# Surface stress of a weakly quenched plate: the constant-flux assumption

## Problem

A free plate of thickness $2H$ is at the uniform temperature $T_c+\Delta T$, with $\Delta T>0$. At time $t=0$ it is dipped into a coolant at temperature $T_c$, and both faces lose heat with the transfer coefficient $h$. The plate has thermal conductivity $k$, heat capacity per volume $C$, Young's modulus $E$, Poisson's ratio $\nu$ and linear expansion coefficient $\alpha>0$. For a small Biot number $\mathrm{Bi}=hH/k$, the peak tensile stress at the surface is approximately

$$\sigma_0=\frac{E\alpha\,\Delta T}{1-\nu}\,\frac{\mathrm{Bi}}{3}. \tag{1}$$

**(a)** Express the surface stress through the temperature field.

**(b)** Derive (1), and mark the step at which the heat flux through the faces is assumed to keep its initial value $h\Delta T$.

**(c)** Drop this assumption. Show that the true peak lies below (1).

**(d)** Find the first correction to (1) for small Bi.

**(e)** Evaluate the correction for a model of a silicon nitride substrate dipped in oil.

**Premises kept throughout.** The plate is homogeneous, isotropic and linearly elastic. It is laterally unbounded, carries no external load and is in mechanical equilibrium at each instant. Heat flows by Fourier's law, and deformation produces no heat. The material parameters, $h$ and $T_c$ are constants. Tension counts as positive. In the working, $B$ stands for Bi.

## Solution

### (a) Stress and temperature

Let $z$ be the distance from the midplane, and define

$$\xi=\frac{z}{H},\qquad \tau=\frac{t}{t_d},\qquad t_d=\frac{CH^2}{k},\qquad \theta=\frac{T-T_c}{\Delta T}.$$

The field is even in $\xi$, so it suffices to treat $0\le\xi\le1$. Write $\theta_s(\tau)$ for the value at the face and $\bar\theta(\tau)$ for the mean over the thickness. The conduction problem is

$$\frac{\partial\theta}{\partial\tau}=\frac{\partial^2\theta}{\partial\xi^2},\qquad \left.\frac{\partial\theta}{\partial\xi}\right|_{0}=0,\qquad \left.\frac{\partial\theta}{\partial\xi}\right|_{1}=-B\,\theta_s,\qquad \theta(\xi,0)=1. \tag{2}$$

The faces are free of traction, so the stress normal to the plate vanishes. Symmetric cooling produces no bending, and the in-plane strain $\varepsilon$, measured from the initial state, is the same at every depth and in both in-plane directions. Hooke's law for equal biaxial stress gives

$$\sigma=\frac{E}{1-\nu}\left[\varepsilon-\alpha\,\Delta T\,(\theta-1)\right].$$

The net in-plane force is zero, which fixes $\varepsilon=\alpha\,\Delta T\,(\bar\theta-1)$. The stress at the surface is therefore

$$\sigma_s(\tau)=\frac{E\alpha\,\Delta T}{1-\nu}\,S(\tau),\qquad S=\bar\theta-\theta_s. \tag{3}$$

Equation (1) thus states that the largest value of $S$ is $B/3$.

### (b) Where the assumption enters

Expand the temperature in cosines:

$$\theta=\bar\theta+\sum_{n\ge1}c_n(\tau)\cos n\pi\xi,\qquad c_n=2\int_0^1\theta\cos n\pi\xi\,d\xi .$$

Integrate (2) over the thickness, first as it stands and then with the weight $2\cos n\pi\xi$. Two integrations by parts and the boundary conditions give

$$\frac{d\bar\theta}{d\tau}=-B\theta_s,\qquad \frac{dc_n}{d\tau}=-n^2\pi^2c_n-2(-1)^nB\theta_s. \tag{4}$$

Each $c_n$ starts from zero, and $S=-\sum_{n\ge1}(-1)^nc_n$. Solving the equations for the $c_n$ and summing,

$$S(\tau)=B\int_0^\tau K(u)\,\theta_s(\tau-u)\,du,\qquad K(u)=2\sum_{n\ge1}e^{-n^2\pi^2u}. \tag{5}$$

The kernel is positive. From $\sum n^{-2}=\pi^2/6$ and $\sum n^{-4}=\pi^4/90$, its first two moments are

$$\int_0^\infty K\,du=\frac13,\qquad \int_0^\infty uK\,du=\frac1{45}. \tag{6}$$

Equation (5) holds for every $B$. It expresses the stress as a weighted sum over the past values of the surface flux $h\,\Delta T\,\theta_s$.

**The assumption enters here: $\theta_s$ under the integral is replaced by 1.** The flux is then held at $h\Delta T$, and (5) becomes

$$S_0(\tau)=B\left[\frac13-\frac{2}{\pi^2}\sum_{n\ge1}\frac{e^{-n^2\pi^2\tau}}{n^2}\right]. \tag{7}$$

This function rises monotonically towards $B/3$. Inserting that limit into (3) gives (1).

The replacement rests on a separation of two time scales. By (7), the stress builds up with the time constant $1/\pi^2$. By the first of equations (4), the plate cools on the scale $1/B$. Equation (1) takes the build-up to be complete before any cooling has occurred. Since (7) reaches its limit at no finite time, it has no peak. The cooling that has been left out sets the time of the peak and the amount by which it falls short of (1), as derived in (c) and (d).

### (c) The solution with a decaying flux

Separation of variables in (2) gives the modes $\cos(\lambda_n\xi)\,e^{-\lambda_n^2\tau}$, where

$$\lambda_n\tan\lambda_n=B,\qquad n\pi<\lambda_n<\left(n+\tfrac12\right)\pi,\qquad n=0,1,2,\dots \tag{8}$$

The cosines are orthogonal on $0\le\xi\le1$, and the uniform initial state has the coefficients

$$A_n=\frac{\int_0^1\cos\lambda_n\xi\,d\xi}{\int_0^1\cos^2\lambda_n\xi\,d\xi}=\frac{2\sin\lambda_n}{\lambda_n+\sin\lambda_n\cos\lambda_n}.$$

Equation (8) implies $\sin\lambda_n\cos\lambda_n=B\lambda_n/(\lambda_n^2+B^2)$. The surface temperature is then

$$\theta_s=\sum_{n\ge0}b_ne^{-\lambda_n^2\tau},\qquad b_n=A_n\cos\lambda_n=\frac{2B}{\lambda_n^2+B+B^2}. \tag{9}$$

The mean of a mode is $\sin\lambda_n/\lambda_n$, which by (8) is $B/\lambda_n^2$ times its surface value. Hence

$$S=\sum_{n\ge0}a_ne^{-\lambda_n^2\tau},\qquad a_n=\frac{2B\,(B-\lambda_n^2)}{\lambda_n^2\,(\lambda_n^2+B+B^2)}. \tag{10}$$

**Sign of the correction.** Every $b_n$ is positive, so $\theta_s$ falls monotonically from 1 and stays between 0 and 1 for $\tau>0$. Because $K$ is positive, (5) and (6) give

$$S(\tau)<B\int_0^\infty K\,du=\frac B3 .$$

Within the premises, (1) is an upper bound on the surface stress at every time and for every Biot number.

**Position of the peak.** Since $\tan\lambda_0>\lambda_0$, we have $\lambda_0^2<B$ and $a_0>0$. For $B<\pi^2$ and $n\ge1$ we have $\lambda_n^2>B$ and $a_n<0$. The condition $dS/d\tau=0$ then reads

$$a_0\lambda_0^2=\sum_{n\ge1}|a_n|\,\lambda_n^2\,e^{-(\lambda_n^2-\lambda_0^2)\tau}. \tag{11}$$

The factor $|a_n|\lambda_n^2$ tends to $2B$ at large $n$, so the right side falls monotonically from infinity to zero as $\tau$ grows. There is thus a single root $\tau_*$, at which $S$ has its maximum $S_*$. Define the fractional reduction $\delta$ of the peak stress $\sigma_*$ by

$$\sigma_*=\sigma_0\,(1-\delta),\qquad \delta=1-\frac{3S_*}{B}>0. \tag{12}$$

### (d) The first correction

**Step 1: the slow mode.** For small $\lambda_0$, equation (8) reads $\lambda_0^2+\lambda_0^4/3+2\lambda_0^6/15+\dots=B$. Inverting the series,

$$\lambda_0^2=B-\frac{B^2}{3}+\frac{4B^3}{45}+O(B^4).$$

The cubic term is needed because the linear term cancels in $B-\lambda_0^2$. The three factors in (10) are, each to relative order $B$,

$$B-\lambda_0^2\simeq\frac{B^2}{3}\left(1-\frac{4B}{15}\right),\quad \lambda_0^2\simeq B\left(1-\frac B3\right),\quad \lambda_0^2+B+B^2\simeq2B\left(1+\frac B3\right).$$

The first-order terms of the two factors in the denominator cancel, leaving

$$a_0=\frac B3\left[1-\frac{4B}{15}+O(B^2)\right]. \tag{13}$$

**Step 2: the fast modes.** For $n\ge1$, put $\lambda_n=n\pi+\eta$ in (8). To first order $\eta=B/(n\pi)$, so

$$\lambda_n^2=n^2\pi^2+2B+O(B^2),\qquad a_n=-\frac{2B}{n^2\pi^2}\,[1+O(B)].$$

**Step 3: the time of the peak.** To leading order, (11) becomes $B^2/3=2B\sum_{n\ge1}e^{-n^2\pi^2\tau}$. The term $n=1$ gives $e^{-\pi^2\tau_*}=B/6$. At that time the terms with $n\ge2$ are smaller than it by a factor of order $B^3$. With the abbreviation $L=\ln(6/B)$,

$$\tau_*=\frac{L}{\pi^2}+O(BL). \tag{14}$$

**Step 4: the height of the peak.** With the modes $n=0$ and $n=1$ retained, (11) gives

$$a_1e^{-\lambda_1^2\tau_*}=-\frac{\lambda_0^2}{\lambda_1^2}\,a_0e^{-\lambda_0^2\tau_*}.$$

Substitution into (10) yields, with a relative error of order $B^4$ from the higher modes,

$$S_*=a_0\;e^{-\lambda_0^2\tau_*}\left(1-\frac{\lambda_0^2}{\lambda_1^2}\right).$$

The first factor is given by (13). The second is $1-BL/\pi^2+O(B^2L^2)$, and the third is $1-B/\pi^2+O(B^2)$. Multiplying them gives the result:

$$\boxed{\;\sigma_*=\frac{E\alpha\,\Delta T}{1-\nu}\,\frac{\mathrm{Bi}}{3}\,\Big[1-\delta_1+O(B^2L^2)\Big],\qquad \delta_1=\mathrm{Bi}\left[\frac4{15}+\frac{1+\ln(6/\mathrm{Bi})}{\pi^2}\right]\;} \tag{15}$$

It holds under the stated premises for $B\ll1$, which also makes $BL$ small. Each of the three terms of $\delta_1$ comes from one factor of $S_*$:

- $4B/15$ is the reduction in the amplitude of the slow mode.
- $BL/\pi^2$ is the decay of the slow mode up to the time of the peak.
- $B/\pi^2$ is the part of the build-up still unfinished at that time.

The ratio $\delta_1/B$ grows without bound as $B\to0$, because the peak time (14) does. The peak stress therefore has no power series in Bi: its leading relative correction is of order $\mathrm{Bi}\ln(1/\mathrm{Bi})$.

**Check of the coefficient 4/15.** The constant-flux solution can be iterated once in (5). With $\theta_s=1$ on the right of (4), the mean temperature is $\bar\theta=1-B\tau$. Equation (7) then gives, for $1\ll\tau\ll1/B$,

$$\theta_s=\bar\theta-S_0\simeq1-B\left(\tau+\frac13\right). \tag{16}$$

Insert this into (5), drop the terms that decay exponentially in $\tau$, and use both moments (6):

$$S\simeq B\left[\frac13-\frac B3\left(\tau+\frac13\right)+\frac B{45}\right]=\frac B3\left[1-B\tau-\frac{4B}{15}\right].$$

This agrees with the expansion of $a_0e^{-\lambda_0^2\tau}$ from (13), and it was obtained without the roots of (8).

### (e) Size of the correction for a substrate in oil

Take a substrate of half-thickness $H$ = 0.5 mm, initially $\Delta T$ = 200 K hotter than the oil. The silicon nitride is represented by a model solid, and the oil by a constant transfer coefficient. All values in the following table are assumed, so the results belong to this model.

| Assumed parameter | Value |
|---|---|
| Young's modulus $E$ | 300 GPa |
| Poisson's ratio $\nu$ | 0.25 |
| Expansion coefficient $\alpha$ | 3.0 × 10⁻⁶ K⁻¹ |
| Conductivity $k$ | 30 W/(m K) |
| Heat capacity per volume $C$ | 2.4 × 10⁶ J/(m³ K) |
| Transfer coefficient $h$ | 1500 W/(m² K) |

**Leading order.** The Biot number is 0.0250, and the stress scale $E\alpha\Delta T/(1-\nu)$ is 240 MPa. Equation (1) gives $\sigma_0$ = 2.000 MPa.

**Time of the peak.** The diffusion time $t_d$ is 20 ms and the cooling time $t_d/B$ is 0.800 s. With $L$ = 5.48, equation (14) puts the peak at $\tau_*$ = 0.555, that is, 11.1 ms after immersion. By (16) the surface has cooled by about 4.4 K at that moment. The flux, which (1) treats as constant, has thus fallen by about 2.2 %.

**First correction.** The terms of (15) are:

| Term | Origin | Size (%) |
|---|---|---|
| $4B/15$ | amplitude of the slow mode | 0.67 |
| $BL/\pi^2$ | cooling before the peak | 1.39 |
| $B/\pi^2$ | unfinished build-up | 0.25 |
| $\delta_1$ | sum | 2.31 |

The logarithmic term is the largest of the three. The corrected peak stress is 1.954 MPa, which is 0.046 MPa below (1).

**Comparison with the series.** To measure the remainder in (15), solve (8) and (11) numerically with the modes $n=0,1,2$, and evaluate (10) and (12). For the model substrate this gives $\sigma_*$ = 1.955 MPa. Including $\delta_1$ reduces the error of (1) by a factor of about 55. The same calculation at other Biot numbers gives the following table, in which the third row is the model substrate.

| Bi | $\tau_*$ from (14) | $\tau_*$ from (11) | $\delta_1$ from (15) (%) | $\delta$ from the series (%) |
|---|---|---|---|---|
| 0.001 | 0.881 | 0.881 | 0.1249 | 0.1248 |
| 0.01 | 0.648 | 0.648 | 1.02 | 1.01 |
| 0.025 | 0.555 | 0.555 | 2.31 | 2.27 |
| 0.1 | 0.415 | 0.414 | 7.83 | 7.36 |
| 0.3 | 0.304 | 0.305 | 20.1 | 17.3 |

The omitted modes can be bounded. Equation (10) gives $|a_n|<2B/(n^2\pi^2)$ for $n\ge1$, so the modes with $n\ge3$ together contribute less than $(B/3)\,e^{-9\pi^2\tau}$ to $S$. At the earliest peak in the table, this bound is 1.7 × 10⁻¹² times $B/3$.

In every row $0<\delta<\delta_1$. At these Biot numbers the true peak therefore lies between $\sigma_0(1-\delta_1)$ and $\sigma_0$.

The true stress passes through a maximum and then decays, whereas the constant-flux solution (7) keeps rising towards $\sigma_0$. The figure shows both as $\sigma_s/\sigma_0=3S/B$ against $\tau$, with the series (10) summed over $n=0,1,2$ for Bi = 0.025, 0.1 and 0.3. The larger the Biot number, the earlier the peak comes and the further it falls short of (1); for the model substrate it is a broad maximum at $\tau_*$ = 0.555.

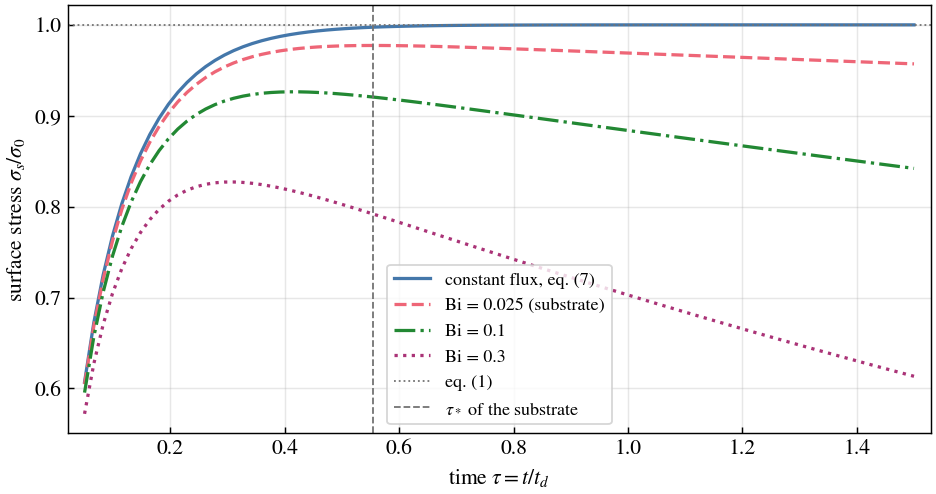

**Range for a given tolerance.** The relative correction depends on $h$, $H$ and $k$ through Bi, and it is independent of $E$, $\nu$, $\alpha$, $C$ and $\Delta T$. Its derivative $d\delta_1/dB=4/15+L/\pi^2$ is positive for $B<6$, so a tolerance on $\delta_1$ sets an upper limit on Bi. A tolerance of 5 % is reached at Bi = 0.060. With the assumed $h$ and $k$, this corresponds to a full thickness $2H$ of 2.4 mm. The model substrate, 1.0 mm thick, lies inside this range: the decay of the surface flux lowers its peak stress by 2.3 % from the value (1).